# Field-induced Pockels response in a silicon p-i-n rib guide

**Setting and conventions**

- Static field, signal field and optical field all lie along one cube axis $x$, across the junction.
- $P=\varepsilon_0(\chi_1E+\chi_3E^3)$, with real, instantaneous $\chi_3$. For comparison, a Pockels medium has $P_2=\varepsilon_0\chi_2E^2$.
- $F=F_0+f>0$ is the magnitude of the field in the intrinsic region: bias $F_0$, slow signal $f$.
- The mode weights a local index change by $g(x)$: $\delta n_{\rm eff}=\int g\,\delta n\,dx$. Over the intrinsic region $\int g\,dx=\Gamma$.
- Assumed model parameters: $n=$ 3.5, $\Gamma=$ 0.5.

The measured quantity is the slope $s(F_0)=dn_{\rm eff}/dF$. The exercise supplies two made-up readings:

| $F_0$ (V/µm) | $s$ (m/V) |
|---|---|
| 20 | 3.00 × 10⁻¹² |
| 10 | 2.14 × 10⁻¹² |

Task: find $\chi_3$ and $\chi_2^{\rm eff}$ at 20 V/µm.

## Wrong attempt

**This attempt is wrong.**

1. The static field turns the cubic response into $\chi_2^{\rm eff}=3\chi_3F_0$.
2. The signal changes the index of the intrinsic region by $3\chi_3F_0f/n$.
3. The whole measured slope is therefore
$$s(F_0)=\frac{3\Gamma\chi_3F_0}{n}.$$
4. At 20 V/µm this gives $\chi_3=ns/(3\Gamma F_0)=$ 3.50 × 10⁻¹⁹ m²/V² and $\chi_2^{\rm eff}=$ 2.10 × 10⁻¹¹ m/V.

## Symptom

Apply line 3 to the second reading: $\chi_3=$ 4.99 × 10⁻¹⁹ m²/V². The model has one constant $\chi_3$, yet the two readings return different values.

Equivalently, line 3 makes $s$ proportional to $F_0$. A straight line through the two readings instead has the intercept 1.28 × 10⁻¹² m/V at $F_0=0$. A $\chi_3$ term cannot supply it: its index change is even in $F$, so its slope vanishes at zero field.

## Faulty line

Line 3. Lines 1 and 2 hold for the $\chi_3$ response. Line 3 also assigns to $\chi_3$ the index change caused by carriers leaving the doped edges of the junction.

## Mended derivation

**Cubic part.** Insert $E=F+a\cos\omega t$. To first order in $a$, the polarization at $\omega$ contains $3\varepsilon_0\chi_3F^2a\cos\omega t$. Hence $\delta\varepsilon_r=3\chi_3F^2$ and, to first order in $\delta\varepsilon_r$,
$$\delta n=\frac{3\chi_3F^2}{2n}=\frac{3\chi_3}{2n}\left(F_0^2+2F_0f+f^2\right).$$
The term linear in $f$ is $3\chi_3F_0f/n$. In a Pockels medium the cross term gives $\delta\varepsilon_r=2\chi_2f$, so $\delta n=\chi_2f/n$. Comparison gives $\chi_2^{\rm eff}=3\chi_3F_0$.

**Carrier part.** Take abrupt, fully ionized doping $N$ on each side and complete depletion. Gauss's law gives the depleted depth
$$x_d=\frac{\varepsilon_0\varepsilon_sF}{qN}.$$
Each side thus loses $Nx_d=\varepsilon_0\varepsilon_sF/q$ carriers per area, whatever its doping.

In the lossless Drude model, removing a density $N$ of carriers of mass $m$ raises the index by $q^2N/(2n\varepsilon_0m\omega^2)$, to first order. Let $g=g_e$ throughout both depleted edges, and omit the $\chi_3$ response of these edges. Then
$$\delta n_{\rm eff}^{\rm fc}=bF,\qquad b=\frac{q\,\varepsilon_s g_e}{2n\omega^2}\left(\frac1{m_n}+\frac1{m_p}\right).$$

**Sum.**
$$s(F_0)=\frac{3\Gamma\chi_3}{n}F_0+b.$$
Subtracting the readings at $F_1$ and $F_2$ removes $b$:
$$\chi_3=\frac{n\,[s(F_1)-s(F_2)]}{3\Gamma(F_1-F_2)}.$$
The result is $\chi_3=$ 2.01 × 10⁻¹⁹ m²/V². At 20 V/µm, $\chi_2^{\rm eff}=$ 1.20 × 10⁻¹¹ m/V.

**Check of the intercept.** Use $\varepsilon_s=$ 11.7 (compiled value, Ioffe Institute), a wavelength of 1550 nm, and the assumed values $g_e=$ 1 µm⁻¹, $m_n=$ 0.26 $m_e$ and $m_p=$ 0.39 $m_e$. The carrier formula gives $b=$ 1.28 × 10⁻¹² m/V, within 1 % of the intercept of the readings.

Can the $\chi_3$ response alone account for both readings? The slope $s$ is plotted against the bias $F_0$, once for the mended sum with $\chi_3=$ 2.01 × 10⁻¹⁹ m²/V² and $b=$ 1.28 × 10⁻¹² m/V taken from the readings, and twice for line 3 of the wrong attempt, fitted to each reading in turn. Each line through the origin meets only the reading it was fitted to, while the line raised by the carrier part passes through both.

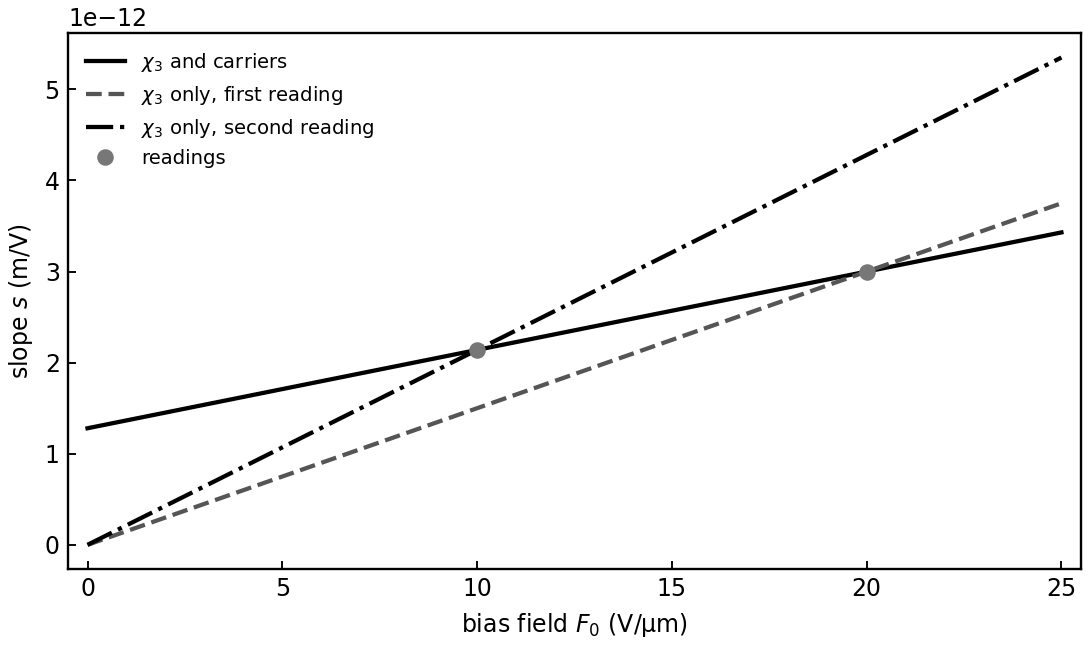

## Size of the error

At bias $F_0$ the wrong attempt returns
$$\chi_3^{\rm wrong}=\chi_3+\frac{nb}{3\Gamma F_0}.$$
At 20 V/µm both $\chi_3$ and $\chi_2^{\rm eff}$ come out too large by a factor 1.74, an excess of 74.4 %. Carriers supply 42.7 % of the measured slope there. These figures belong to the model guide and its readings.

## Field cap on the $\chi_3$ response

Let breakdown limit the total field to $F_b$, and let $\chi_3>0$. Driving between $F_0-f$ and $F_0+f$, with $0\le f\le F_0$, changes the index of the intrinsic region by
$$\Delta n_{\rm pp}=\frac{6\chi_3F_0f}{n}.$$
The quadratic terms in $f$ cancel. Since $F_0+f\le F_b$ implies $F_0f\le F_b^2/4$,
$$\Delta n_{\rm pp}\le\frac{3\chi_3F_b^2}{2n},$$
with equality at $F_0=f=F_b/2$. Bias and signal share the same field allowance.